# Hot phonons in a GaN channel: four changes and their effect on velocity

**Lecturer:** A model channel of the InAlN/GaN kind holds 2.5 × 10¹³ electrons per cm² in a field of 100 kV/cm, with the lattice at 300 K. Its other parameters are assumed: effective mass 0.2 free-electron masses, phonon energy 90 meV, phonon lifetime 0.3 ps, and 2 × 10¹³ coupled phonon modes per cm². Change one condition at a time and hold the rest fixed:

1. The phonon lifetime is halved.
2. The electron density is halved.
3. The field is doubled.
4. The lattice is heated from 300 K to 450 K.

Does the drift velocity rise or fall, and by how much?

**Student:** The third looks easy. Twice the force should give a higher velocity.

**Lecturer:** That needs a friction coefficient, the ratio of force to velocity, that less than doubles when the field doubles. Let us find the friction first.

## The velocity equation

**Lecturer:** Let $F$, $q$ and $v$ be the magnitudes of field, electron charge and drift velocity. The electrons have mass $m$ in a parabolic band and sheet density $n_s$. They lose energy and momentum to phonons of energy $\hbar\omega$ alone. There are $M$ coupled modes per area, all with the same occupation $N$, and final electron states are not blocked.

Each electron emits phonons at the rate $g(N+1)$ and absorbs them at the rate $gN$. The coefficient $g$ is common to all electrons in one steady state. The power supplied by the field equals the net energy passed to the phonons:

$$qFv=\hbar\omega\,[g(N+1)-gN]=\hbar\omega\,g .$$

**Student:** The occupation has dropped out. Then why should a pile of phonons slow anything down?

**Lecturer:** Stimulated emission and absorption cancel in the energy balance, but they add in the momentum balance. We take every event as randomising: the direction afterwards is isotropic, so an event removes the electron's momentum on average. The total event rate is $g(2N+1)$, and the force balance reads

$$qF=mv\,g(2N+1).$$

Insert $g=qFv/(\hbar\omega)$ and divide by $qF$:

$$mv^2(1+2N)=\hbar\omega .$$

More phonons per mode therefore mean a lower velocity.

**Student:** You never gave me $g$. Isn't it fixed by the material?

**Lecturer:** In this model it is an average over the electrons' energy distribution, and we assume that the distribution adjusts until both balances hold. The value of $g$ is then an outcome. With a prescribed $g$ as well, the energy and momentum balances together with the phonon balance would be three equations for the two unknowns $v$ and $N$.

**Student:** And the phonon balance?

**Lecturer:** The net emission per area is $n_s g$, shared among $M$ modes. The excess over the thermal occupation $N_0$ decays with lifetime $t_{ph}$, so in the steady state

$$N=N_0+\frac{t_{ph}n_s g}{M}=N_0+\frac{t_{ph}n_s qFv}{\hbar\omega M},\qquad N_0=\frac{1}{e^{\hbar\omega/k_BT}-1}.$$

Here $T$ is the lattice temperature. Substitution gives the result we need:

$$mv^2\left(1+2N_0+\frac{2t_{ph}n_s qFv}{\hbar\omega M}\right)=\hbar\omega .$$

The left side grows steadily with $v$ from zero without bound, so there is one positive solution. When the last term in the bracket dominates, the equation becomes

$$v\to\left(\frac{\hbar^2\omega^2M}{2m\,t_{ph}n_s qF}\right)^{1/3}.$$

## Predictions before the changed conditions are solved

**Student:** So the field sits in the denominator. Doubling it lowers the velocity?

**Lecturer:** Yes. At the old velocity, twice the field would deliver twice the power and create twice the phonon excess. The bracket would then be too large for the equation to hold, so $v$ must fall.

**Student:** By the cube root of two, then.

**Lecturer:** That is the strong build-up limit. Away from it, the constant part $1+2N_0$ dilutes the response. Write

$$A=1+2N_0,\qquad G=\frac{t_{ph}n_sF}{M},\qquad s=\frac{2(N-N_0)}{1+2N}.$$

The number $s$ is the share of the bracket that comes from the build-up, and it lies between 0 and 1. Take the logarithm of the velocity equation and differentiate at fixed $A$:

$$2\,d\ln v+s\,(d\ln v+d\ln G)=0
\quad\Rightarrow\quad
\frac{d\ln v}{d\ln G}=-\frac{s}{2+s}\equiv-p .$$

For $s\to1$ the exponent is $-1/3$. For $s\to0$ it vanishes.

**Student:** Lifetime, density and field all sit inside $G$. Are you telling me that the first two changes are the same change?

**Lecturer:** For the velocity, yes. Halving the lifetime and halving the density both halve $G$, so they give the same new $v$. The velocity rises, because fewer phonons remain in each mode.

**Student:** I object to the first one. A shorter lifetime doesn't stop the electrons from emitting. The phonons come out just as before.

**Lecturer:** Net emission is faster than before, since its rate per electron is $qFv/(\hbar\omega)$ and $v$ has risen. But the lifetime $t_{ph}$ in the phonon balance is halved. The excess scales as $Gv$, and its exponent with respect to $G$ is $1-p=2/(2+s)$, which is positive. Halving $G$ thus reduces the excess, though by less than half.

**Student:** Can you put a size on it without solving the cubic for each change?

**Lecturer:** We need $s$ at the starting point. Solving the cubic once, for the starting conditions, gives $s=$ 0.881, and hence $p=$ 0.306. As $G$ rises, the excess rises, and $s$ and $p$ rise with it. This tells us on which side of the local power law each finite change must land:

- **Halved $G$:** $p$ shrinks along the way, so the velocity is multiplied by more than 1 but less than $2^{p}=$ 1.24.
- **Doubled $G$:** $p$ grows along the way but stays below $1/3$, so the factor lies between $2^{-1/3}=$ 0.794 and $2^{-p}=$ 0.809.

**Student:** Heating the lattice must be the big one, then. It puts phonons into every mode.

**Lecturer:** It has the sign you expect: $N_0$ rises, so $v$ falls. For the size, differentiate at fixed $G$:

$$2\,d\ln v+(1-s)\,d\ln A+s\,d\ln v=0
\quad\Rightarrow\quad
\frac{d\ln v}{d\ln A}=-\frac{1-s}{2+s}.$$

The response is weighted by $1-s$, the share of the bracket that is not build-up. Here the exponent is −0.0414. Heating raises $A$ from 1.063 to 1.218, so the local power law predicts a velocity factor of 0.9944.

**Student:** Does the true factor lie above or below that?

**Lecturer:** Below. From the velocity equation, $1-s=Amv^2/(\hbar\omega)$. Its logarithmic slope in $A$ is

$$1-\frac{2(1-s)}{2+s}=\frac{3s}{2+s}>0 .$$

So $1-s$ grows as the lattice heats, and the exponent gains magnitude.

## The calculation

**Lecturer:** Now solve the full equation. Measure velocity in units of $v_0=\sqrt{\hbar\omega/m}$, which is 281 km/s here, and set $u=v/v_0$. Then

$$Bu^3+Au^2=1,\qquad B=\frac{2t_{ph}n_s qFv_0}{\hbar\omega M}.$$

At the start $A=$ 1.063 and $B=$ 23.4, which gives $u=$ 0.335. The occupation follows from $N=(1/u^2-1)/2$.

| Condition | $v$ (km/s) | Change in $v$ (%) | Phonons per mode $N$ |
|---|---:|---:|---:|
| Starting point | 94.2 | 0 | 3.96 |
| Lifetime halved | 116 | 23.0 | 2.45 |
| Density halved | 116 | 23.0 | 2.45 |
| Field doubled | 75.9 | −19.4 | 6.36 |
| Lattice at 450 K | 93.7 | −0.597 | 4.01 |

**Student:** Let me check the predictions. Halving $G$ multiplies the velocity by 1.230, below the bound of 1.236. Doubling the field gives 0.8061, between 0.7937 and 0.8090.

**Lecturer:** And heating gives 0.99403, just under the local estimate of 0.99441. The fall is less than 1 %.

How do the four changes compare when we look at a whole range of fields? The plot shows $v$ against $F$ from the full equation, with 2.5 × 10¹³ electrons per cm², a phonon lifetime of 0.3 ps and a lattice at 300 K, except for the one change named on each curve. Halving the lifetime or the density lifts the curve, doubling the field moves us down along it, and heating the lattice to 450 K leaves it almost in place.

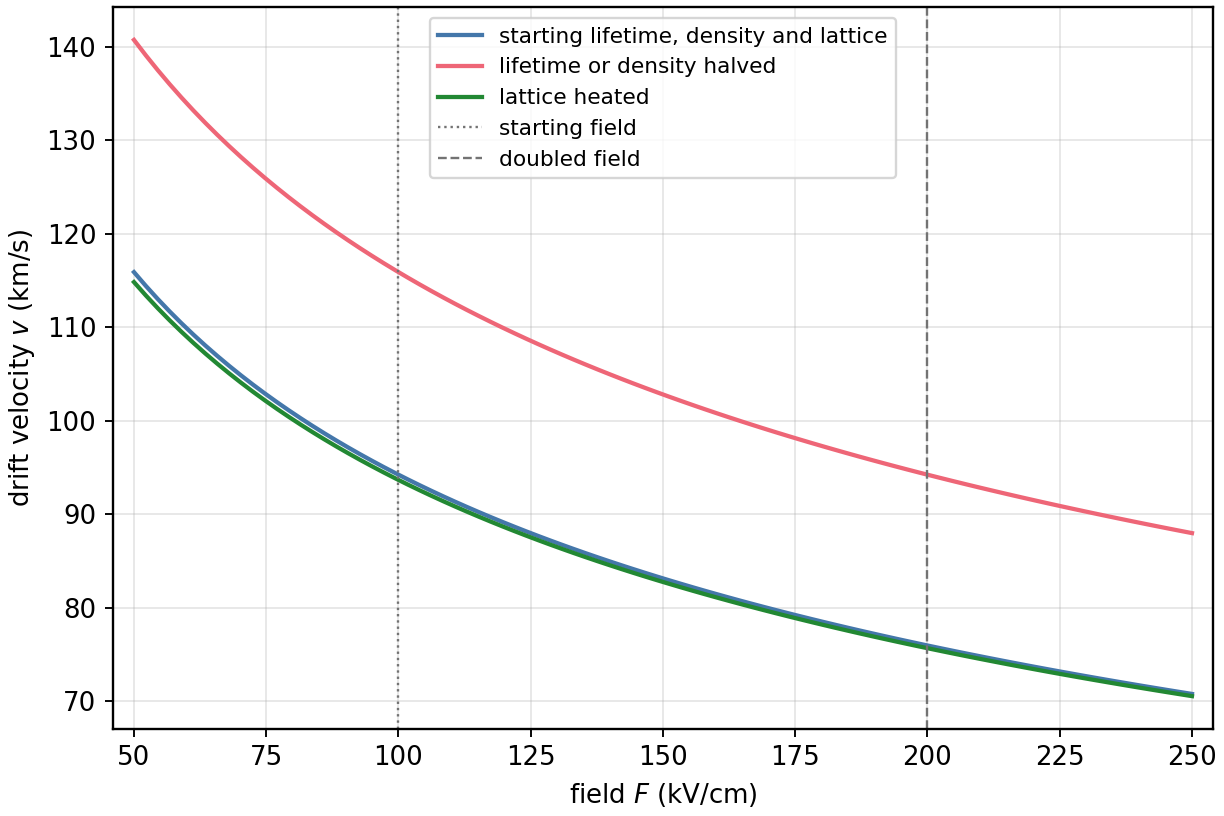

**Student:** How far wrong would I have been with the cube-root formula at the starting point?

**Lecturer:** It gives 98.3 km/s against 94.2 km/s from the full equation. It lies above because it drops the positive term $A$ from the bracket.

## Two objections

**Student:** If halving the density makes electrons faster, I should remove electrons to get more current.

**Lecturer:** The current per channel width is $J=qn_sv$. Its exponent with respect to density is $1-p=2/(2+s)$, which is positive, so removing electrons lowers the current. Here $J$ drops from 3.77 to 2.32 A/mm. Halving the lifetime instead keeps all the electrons and raises $J$ to 4.64 A/mm. The two changes agree in velocity but differ in current.

**Student:** Then the doubled field troubles me. The electrons slow down, so they should heat the phonons less, and the build-up should cure itself.

**Lecturer:** The power per electron is $qFv$, and its exponent in the field is again $1-p>0$. The velocity falls by less than the field rises. In our case the power grows by a factor of 1.61, and the phonon excess grows by the same factor. The feedback you describe limits the build-up without reversing it.

**Student:** So what would restore the old velocity at the doubled field?

**Lecturer:** Use $G=t_{ph}n_sF/M$. Halving the lifetime restores $G$, and with it $v$ and $N$. Halving the density does the same, at half the original current. Cooling the lattice cannot do it here. Even at $N_0=0$ the doubled field leaves 76.1 km/s, below the starting value of 94.2 km/s.